# Barrier correction by a hybrid functional tuned to the gap

**Statement.** Let $\alpha$ be the fraction of semilocal exchange that a hybrid functional replaces by Fock exchange. Let the valence edge, the conduction edge and the metal Fermi level shift linearly with $\alpha$, with slopes $s_v$, $s_c$ and $s_F$, at a fixed electrostatic line-up across the contact. If $\alpha$ is chosen so that the semiconductor gap equals $E_g$, the hole barrier is

$$\phi_p=\phi_{p0}+\frac{s_F-s_v}{s_c-s_v}\,(E_g-E_{g0}),\qquad s_c\neq s_v ,$$

where the subscript 0 denotes the semilocal calculation, $\alpha=0$.

**Conventions.** All energies are electron energies. The barriers are $\phi_p=E_F-E_v$ for holes and $\phi_n=E_c-E_F$ for electrons, taken at the interface without band bending and without image-force lowering. Each bulk level is measured from the mean electrostatic potential energy (ions plus Hartree term) of its own bulk: $\varepsilon_v,\varepsilon_c$ from $\bar V_S$ in the semiconductor, $\varepsilon_F$ from $\bar V_M$ in the metal. The line-up is $\Delta V=\bar V_M-\bar V_S$, read from a calculation of the interface. Slopes are energies per unit of $\alpha$.

## Problem 1. Barriers from bulk levels and line-up

Express both barriers by $\varepsilon_v,\varepsilon_c,\varepsilon_F$ and $\Delta V$. Show that the zero of potential in each separate bulk calculation drops out.

### Solution

**Answer.**

$$\phi_p=\varepsilon_F-\varepsilon_v+\Delta V,\qquad \phi_n=\varepsilon_c-\varepsilon_F-\Delta V,\qquad \phi_p+\phi_n=E_g .$$

**Proof.** Far enough from the interface for both sides to be bulk-like, the levels on the common energy scale of the contact are

$$E_F=\bar V_M+\varepsilon_F,\qquad E_v=\bar V_S+\varepsilon_v,\qquad E_c=\bar V_S+\varepsilon_c .$$

Subtraction gives the two barriers. In their sum $\varepsilon_F$ and $\Delta V$ cancel, and $\varepsilon_c-\varepsilon_v=E_g$ remains.

A constant added to the potential of a separate bulk calculation raises its levels and its mean potential equally. The differences $\varepsilon_v,\varepsilon_c,\varepsilon_F$ therefore stay as they are. The line-up $\Delta V$ is a difference within one calculation, so a constant cancels there too.

## Problem 2. Slopes of the band edges

Take the one-electron Hamiltonian

$$H(\alpha)=H_0+\alpha D,\qquad D=V_x^{\rm Fock}-v_x^{\rm sl},$$

with $D$ built from the semilocal orbitals and density and then kept frozen. Find $s_v$ and $s_c$ to first order in $\alpha$, and show that the line-up is fixed under this premise. The valence edge is a symmetry triplet at $\Gamma$ and remains the maximum. The conduction edge is a non-degenerate, smooth minimum at $\mathbf k_0$ with a non-singular Hessian.

### Solution

**Answer.**

$$s_v=\langle v|D|v\rangle,\qquad s_c=\langle c\,\mathbf k_0|D|c\,\mathbf k_0\rangle,\qquad \frac{d\,\Delta V}{d\alpha}=0,$$

with normalised semilocal states, $|v\rangle$ being any member of the triplet.

**Proof.** For a non-degenerate normalised eigenstate, $E_n(\alpha)=\langle n|H(\alpha)|n\rangle$. Its derivative is

$$\frac{dE_n}{d\alpha}=\langle n|D|n\rangle+E_n\frac{d}{d\alpha}\langle n|n\rangle=\langle n|D|n\rangle ,$$

since the norm is constant. This is the Hellmann–Feynman theorem.

*Conduction edge.* The position $\mathbf k_m(\alpha)$ of the minimum may move. The value at the minimum changes by

$$\frac{d}{d\alpha}E_c(\mathbf k_m,\alpha)=\frac{\partial E_c}{\partial\alpha}+\nabla_{\mathbf k}E_c\cdot\frac{d\mathbf k_m}{d\alpha}=\frac{\partial E_c}{\partial\alpha},$$

because the gradient vanishes there. At $\alpha=0$ the derivative is the expectation value at $\mathbf k_0$.

*Valence edge.* The operator $D$ has the symmetry of the crystal, and the triplet is an irreducible representation of it. By Schur's lemma $D$ acts within the triplet as a multiple of the identity. First-order degenerate perturbation theory then gives the three states one common slope.

*Line-up.* The mean potentials $\bar V_M$ and $\bar V_S$ follow from the ions and the electron density. Both are frozen, so $\Delta V$ does not depend on $\alpha$. For the same reason the derivatives above are the slopes of the referenced levels $\varepsilon_v$ and $\varepsilon_c$.

## Problem 3. Slope of the Fermi level

A metal at zero temperature has bands $E_{n\mathbf k}$ that change by $\alpha d_{n\mathbf k}$, with $d_{n\mathbf k}=\langle n\mathbf k|D|n\mathbf k\rangle$. Near the Fermi surface both functions are smooth, the bands are non-degenerate and the group velocity is not zero. Find $s_F$ at fixed electron number. Check the answer on a planar metal with $E=\hbar^2(k_x^2+k_y^2)/2m$ and $d=b\,\hbar^2k_x^2/2m$, where $b$ is a positive number.

### Solution

**Answer.** The slope is the average of $d$ over the Fermi surface, weighted by the density of states:

$$s_F=\frac{\sum_n\int d_{n\mathbf k}\,\delta(E_{F0}-E_{n\mathbf k})\,d\mathbf k}{\sum_n\int\delta(E_{F0}-E_{n\mathbf k})\,d\mathbf k}.$$

For the planar metal, $s_F=bE_{F0}/2$.

**Proof.** The electron number is proportional to

$$\sum_n\int\theta\big(E_F(\alpha)-E_{n\mathbf k}-\alpha d_{n\mathbf k}\big)\,d\mathbf k .$$

It does not change with $\alpha$. Differentiation at $\alpha=0$ gives

$$0=\sum_n\int\delta(E_{F0}-E_{n\mathbf k})\,(s_F-d_{n\mathbf k})\,d\mathbf k ,$$

and solving for $s_F$ gives the stated average.

**Check.** In the planar metal the Fermi line at fraction $\alpha$ is the ellipse

$$(1+\alpha b)k_x^2+k_y^2=\frac{2mE_F}{\hbar^2},\qquad \text{area}=\frac{2\pi mE_F}{\hbar^2\sqrt{1+\alpha b}} .$$

A constant area requires $E_F(\alpha)=E_{F0}\sqrt{1+\alpha b}$, whose slope at $\alpha=0$ is $bE_{F0}/2$. The average gives the same value: on the unperturbed circle the weight is uniform, $d=bE_{F0}\cos^2\vartheta$, and the mean of $\cos^2\vartheta$ is 1/2.

## Problem 4. Matching the gap

Let the three levels be linear in $\alpha$ with the slopes found above, at fixed $\Delta V$. Determine the fraction $\alpha^*$ that yields the gap $E_g$, and from it both barriers.

### Solution

**Answer.** With the share $f=(s_F-s_v)/(s_c-s_v)$,

$$\alpha^*=\frac{E_g-E_{g0}}{s_c-s_v},\qquad \phi_p=\phi_{p0}+f\,(E_g-E_{g0}),\qquad \phi_n=\phi_{n0}+(1-f)(E_g-E_{g0}).$$

**Proof.** Insert the linear levels into the expressions of Problem 1:

$$E_g(\alpha)=E_{g0}+\alpha(s_c-s_v),\qquad \phi_p(\alpha)=\phi_{p0}+\alpha(s_F-s_v),\qquad \phi_n(\alpha)=\phi_{n0}+\alpha(s_c-s_F).$$

The condition $E_g(\alpha^*)=E_g$ fixes $\alpha^*$, provided $s_c\ne s_v$. Substitution into $\phi_p(\alpha)$ gives the central statement. For electrons, $(s_c-s_F)/(s_c-s_v)=1-f$.

**Consequences.** The gap correction is divided between the barriers in the ratio $f:(1-f)$.

- If $s_F=s_v$, then $f=0$: the hole barrier keeps its semilocal value and the electron barrier takes the whole correction.
- If $s_F=s_c$, then $f=1$ and the roles are exchanged.
- If $s_v<s_F<s_c$ and $E_g>E_{g0}$, both barriers grow.

The fraction describes a mixture of the two exchange terms with non-negative weights if $0\le\alpha^*\le1$.

## Problem 5. Moving line-up, one hybrid run, and errors of the slopes

(a) Let the line-up also shift linearly, with slope $s_\Delta$. How does the result change?

(b) Express $\phi_p$ by one semilocal calculation and one hybrid calculation at an arbitrary fraction $\alpha_1\neq0$.

(c) At fixed line-up, find the sensitivity of $\phi_p$ to each slope.

### Solution

**Answer.** (a) Replace $s_F$ by $s_F+s_\Delta$. (b) With $\phi_{p1}$ and $E_{g1}$ computed at $\alpha_1$,

$$\phi_p=\phi_{p0}+(\phi_{p1}-\phi_{p0})\,\frac{E_g-E_{g0}}{E_{g1}-E_{g0}} .$$

(c)

$$\frac{\partial\phi_p}{\partial s_F}=\alpha^*,\qquad \frac{\partial\phi_p}{\partial s_v}=-(1-f)\,\alpha^*,\qquad \frac{\partial\phi_p}{\partial s_c}=-f\,\alpha^* .$$

**Proof.** (a) In $\phi_p=\varepsilon_F-\varepsilon_v+\Delta V$ the Fermi level and the line-up enter as a sum, so their slopes add. The gap does not contain $\Delta V$, and $\alpha^*$ is unchanged.

(b) Linearity gives $\phi_{p1}-\phi_{p0}=\alpha_1(s_F+s_\Delta-s_v)$ and $E_{g1}-E_{g0}=\alpha_1(s_c-s_v)$. In the quotient $\alpha_1$ cancels, and the result of (a) remains. If the line-up is recomputed at $\alpha_1$, its shift is thereby included.

(c) Write $G=E_g-E_{g0}$ and differentiate $G(s_F-s_v)/(s_c-s_v)$ at fixed $G$ and $\phi_{p0}$. For the valence slope,

$$\frac{\partial\phi_p}{\partial s_v}=G\,\frac{-(s_c-s_v)+(s_F-s_v)}{(s_c-s_v)^2}=-\frac{G\,(s_c-s_F)}{(s_c-s_v)^2}=-(1-f)\,\alpha^* .$$

The other two follow in the same way. The three sensitivities add up to zero, so an error common to all three slopes leaves $\phi_p$ unchanged.

## Problem 6. Spin–orbit splitting of the valence edge

The semilocal and hybrid calculations omit spin–orbit coupling, but the target gap $E_g$ contains it. Treat the valence triplet as an orbital momentum $L=1$ coupled to spin 1/2 by $\lambda\,\mathbf L\cdot\mathbf S/\hbar^2$ with $\lambda>0$. Let the splitting $\Delta_{so}$ be independent of $\alpha$. Leave coupling to other bands and the shifts of $\varepsilon_c$, $\varepsilon_F$ and $\Delta V$ out of the model. How must the result be used?

### Solution

**Answer.** The formula keeps its form if the semilocal starting values are first corrected:

$$\phi_{p0}=\phi_{p0}^{\rm sr}-\frac{\Delta_{so}}3,\qquad E_{g0}=E_{g0}^{\rm sr}-\frac{\Delta_{so}}3 ,$$

where "sr" marks values without spin–orbit coupling.

**Proof.** From $\mathbf J=\mathbf L+\mathbf S$,

$$\frac{\lambda}{\hbar^2}\,\mathbf L\cdot\mathbf S=\frac\lambda2\left[j(j+1)-2-\frac34\right]$$

on a state of given $j$. The quartet $j=3/2$ moves by $+\lambda/2$ and the doublet $j=1/2$ by $-\lambda$. The splitting is $\Delta_{so}=3\lambda/2$, so the valence edge rises by $\lambda/2=\Delta_{so}/3$.

This rise is the same at every $\alpha$. It leaves the slopes unchanged and lowers both $E_F-E_v$ and $E_c-E_v$ by $\Delta_{so}/3$. Problem 4 then applies to the corrected starting values.

Compared with a matching that ignores the splitting, the final barrier changes by

$$-\frac{\Delta_{so}}3+f\,\frac{\Delta_{so}}3=-(1-f)\,\frac{\Delta_{so}}3 .$$

## Problem 7. A model NiSi₂/Si contact

Tune the exchange fraction to the gap of silicon at 300 K and find both barriers of a NiSi₂/Si contact.

*Compiled values for silicon at 300 K:* fundamental gap $E_g$ = 1.12 eV (Wing 2021); spin–orbit splitting of the valence edge at $\Gamma$, $\Delta_{so}$ = 0.044 eV (Ioffe Institute NSM archive).

*Assumed parameters of the model contact, without spin–orbit coupling:*

| Quantity | Semilocal value (eV) | Slope (eV) |
|---|---|---|
| $\varepsilon_v$, silicon | 5.00 | −2.5 |
| $\varepsilon_c$, silicon | 5.60 | 2.0 |
| $\varepsilon_F$, NiSi₂ | 8.00 | −0.5 |
| $\Delta V$ | −2.75 | 0 |

Find also the change of $\phi_p$ if $s_F$ is larger by an assumed 0.5 eV. Finally, find the factor by which the gap correction multiplies the hole saturation current density $J_s=A^*T^2\exp(-\phi_p/k_BT)$ of thermionic emission at fixed $A^*$.

### Solution

**Answer.** The tuned fraction is $\alpha^*$ = 0.119. The model barriers are $\phi_p$ = 0.473 eV and $\phi_n$ = 0.647 eV.

**Proof.**

*Step 1: starting values.* Problem 1 gives $\phi_{p0}^{\rm sr}=\varepsilon_F-\varepsilon_v+\Delta V$ = 0.250 eV, and the gap without spin–orbit coupling is 0.600 eV. Subtracting $\Delta_{so}/3$ = 0.0147 eV from each gives $\phi_{p0}$ = 0.235 eV and $E_{g0}$ = 0.585 eV.

*Step 2: share and fraction.* The slopes give

$$f=\frac{s_F-s_v}{s_c-s_v}$$

with the value 0.444. The missing gap $E_g-E_{g0}$ is 0.535 eV. Division by $s_c-s_v$ = 4.50 eV gives $\alpha^*$ = 0.119, which lies between 0 and 1.

*Step 3: barriers.* The hole barrier rises by $f(E_g-E_{g0})$ = 0.238 eV, and the electron barrier by $(1-f)(E_g-E_{g0})$ = 0.297 eV.

*Step 4: check by the levels themselves.* The table places the levels on one scale with $\bar V_S=0$, including the spin–orbit shift of the valence edge.

| Quantity (eV) | $\alpha=0$ | $\alpha=\alpha^*$ |
|---|---|---|
| $E_v$ | 5.015 | 4.718 |
| $E_F$ | 5.250 | 5.191 |
| $E_c$ | 5.600 | 5.838 |
| $\phi_p=E_F-E_v$ | 0.235 | 0.473 |
| $\phi_n=E_c-E_F$ | 0.350 | 0.647 |
| $E_c-E_v$ | 0.585 | 1.120 |

The last column reproduces the target gap and both barriers.

The electron barrier grows faster with $\alpha$ than the hole barrier, and the gap, which is their sum, grows faster than either. All three are plotted for the model contact with the spin–orbit shift included, at fixed line-up $\Delta V$ = −2.75 eV and with the slopes $s_v$ = −2.5 eV, $s_c$ = 2.0 eV and $s_F$ = −0.5 eV. The gap meets its target of 1.12 eV at $\alpha^*$ = 0.119, and the barrier lines at this fraction give the tuned $\phi_p$ and $\phi_n$.

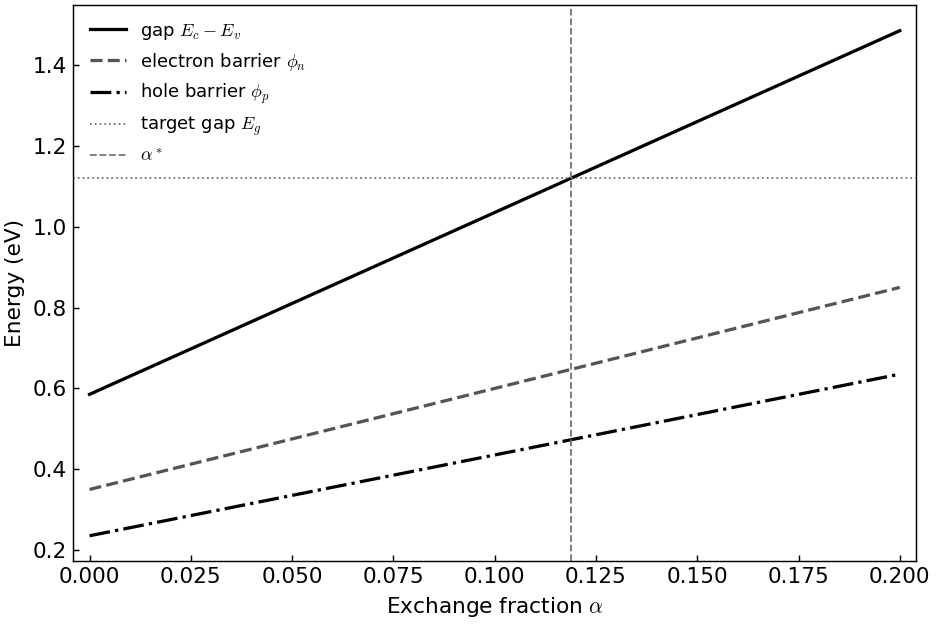

*Step 5: sensitivity and current.* The barrier is linear in $s_F$ with coefficient $\alpha^*$. The larger slope therefore raises $\phi_p$ by 59.4 meV and lowers $\phi_n$ by the same amount, because their sum is held at $E_g$. The spin–orbit term changes $\phi_p$ by $-(1-f)\Delta_{so}/3$ = −8.15 meV. The gap correction multiplies the hole saturation current density by

$$\exp\left[-\frac{f(E_g-E_{g0})}{k_BT}\right],$$

which is 1.02 × 10⁻⁴ at 300 K.

The gap and the splitting are data of silicon. The barriers, the fraction and the current factor rest on the assumed levels, slopes and line-up, and are results of the model contact.